\section*{Office hours: an unequal temperature spike}

\textbf{Lecturer:} Silicon oxidises at constant oxidant pressure. The temperature rises linearly at $\beta_u=20$ K/s to a peak $T_m$ of 1100 $^\circ$C, then immediately falls at $\beta_d=5$ K/s. How does the growth respond if we (a) double $\beta_u$, (b) double $\beta_d$, (c) exchange the rates, or (d) raise the peak by 10 K at fixed rates?

\textbf{Student:} The rate constants change throughout. How can reasoning give a size?

\textbf{Lecturer:} Take the Deal--Grove law with coefficients that follow $T$ instantaneously:
\begin{equation}
\frac{dx}{dt}=\frac{B}{A+2x}.
\end{equation}
For a thin film, $2x\ll A$, the thickness $x$ gains $\int (B/A)\,dt$. For a thick film, $2x\gg A$, it is $x^2$ that gains $\int B\,dt$. Call either gain $G$, and its coefficient $K\propto e^{-E/k_BT}$, with peak value $K_m$. Since $dt=dT/\beta$ on each flank,
\begin{equation}
G=K_m t_{\rm eff},\qquad t_{\rm eff}=\theta\left(\frac1{\beta_u}+\frac1{\beta_d}\right),
\end{equation}
\begin{equation}
\theta=\int_0^{T_m}e^{-\frac{E}{k_B}\left(\frac1T-\frac1{T_m}\right)}dT
=\frac{k_BT_m^2}{E}\left(1-\frac{2k_BT_m}{E}+\dots\right).
\end{equation}
The series follows by repeated integration by parts, for $k_BT_m\ll E$.

\textbf{Student:} Your ramp starts at absolute zero!

\textbf{Lecturer:} That is an extension of the flanks. If they end at an assumed 600 $^\circ$C, the added part is 0.13\% of $\theta_B$ and a smaller fraction of $\theta_L$.

Our model assumes $E_L=2.0$ eV for $B/A$ and $E_B=1.2$ eV for $B$, with assumed peak values 0.1 nm/s and 8 nm$^2$/s. The integrals give $\theta_L=73.0$ K and $\theta_B=114$ K, so $t_{\rm eff}$ is 18.3 s and 28.6 s. The thin film gains 1.83 nm; the thick film's $x^2$ gains 229 nm$^2$.

\textbf{Student:} For (a), the heating is the fast part. Doubling it must matter most.

\textbf{Lecturer:} Fast means little time near the peak. Heating supplies the smaller share of $t_{\rm eff}$, and doubling its rate removes half that share. The share is
\begin{equation}
s_u=\frac{1/\beta_u}{1/\beta_u+1/\beta_d}=0.200.
\end{equation}
Hence $G$ falls by 10\% in (a). In (b) the larger share is halved, and $G$ falls by 40\%. Both percentages hold in either limit, because $\theta$ cancels.

Heating covers less area than cooling in both limits, as the plot of $K/K_m$ against time from the peak shows for $\beta_u=20$ K/s, $\beta_d=5$ K/s and a peak of 1100 $^\circ$C. The thick-film curve, with $E_B=1.2$ eV, is broader on both flanks than the thin-film curve, with $E_L=2.0$ eV.

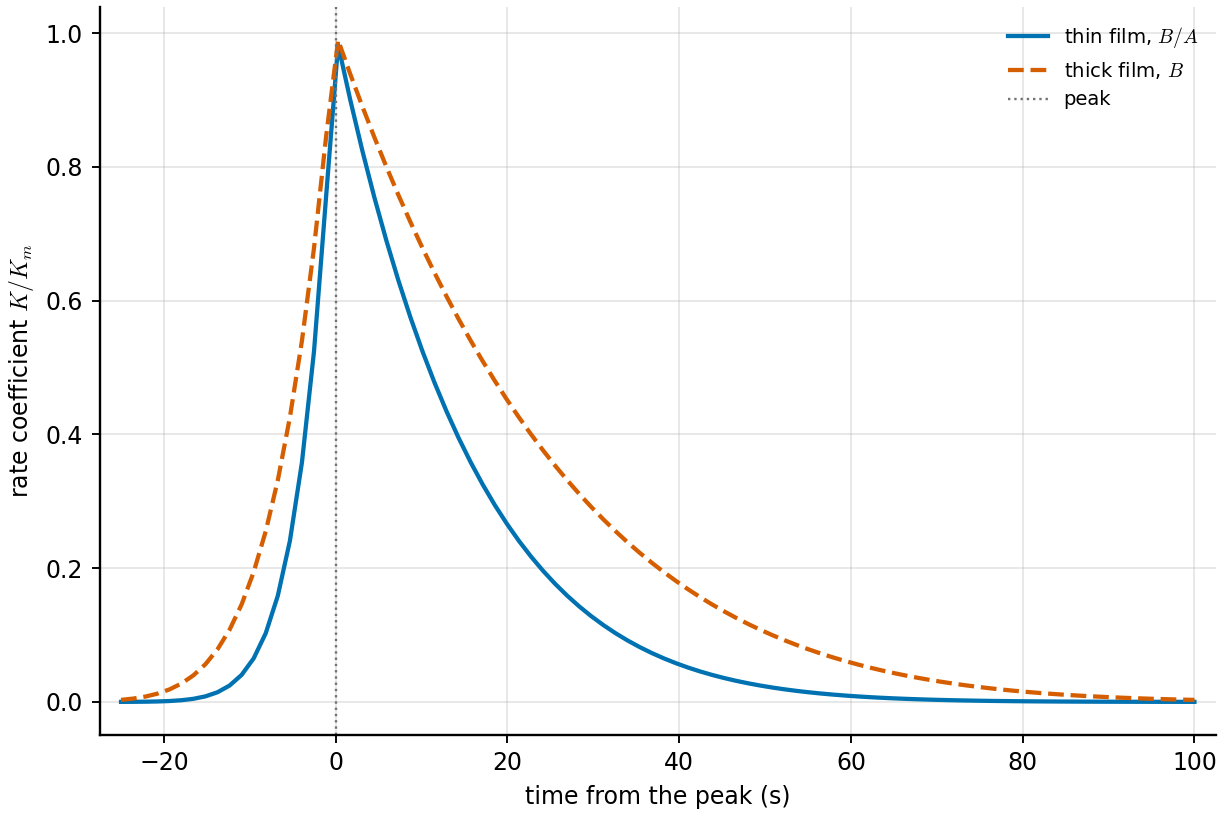

\textbf{Student:} In (c), slow heating leaves more oxide before cooling. Surely the order matters?

\textbf{Lecturer:} Not to the final gain in these limits. The thin-film rate does not contain $x$, and the thick-film rate for $x^2$ does not contain $x$ either. The calculation agrees: exchanging $\beta_u$ and $\beta_d$ leaves their reciprocal sum unchanged, so the change is zero.

\textbf{Student:} For (d), I multiply by the Arrhenius factor at the peak and finish.

\textbf{Lecturer:} That omits the change in $\theta$. Reason with the whole integral: a higher peak adds a hot strip to both flanks, so $G$ rises. Differentiating its upper limit gives
\begin{equation}
\frac{d\ln G}{dT_m}=\frac1\theta .
\end{equation}
The first estimates are therefore 13.7\% for the thin film and 8.74\% for the thick one. The smaller $\theta$ gives the stronger response.

\textbf{Student:} And without linearising?

\textbf{Lecturer:} Integrating to the new peak gives increases of 14.6\% in $x$ gained and 9.07\% in $x^2$ gained. Both exceed the estimates because $K$ keeps rising across the added strip.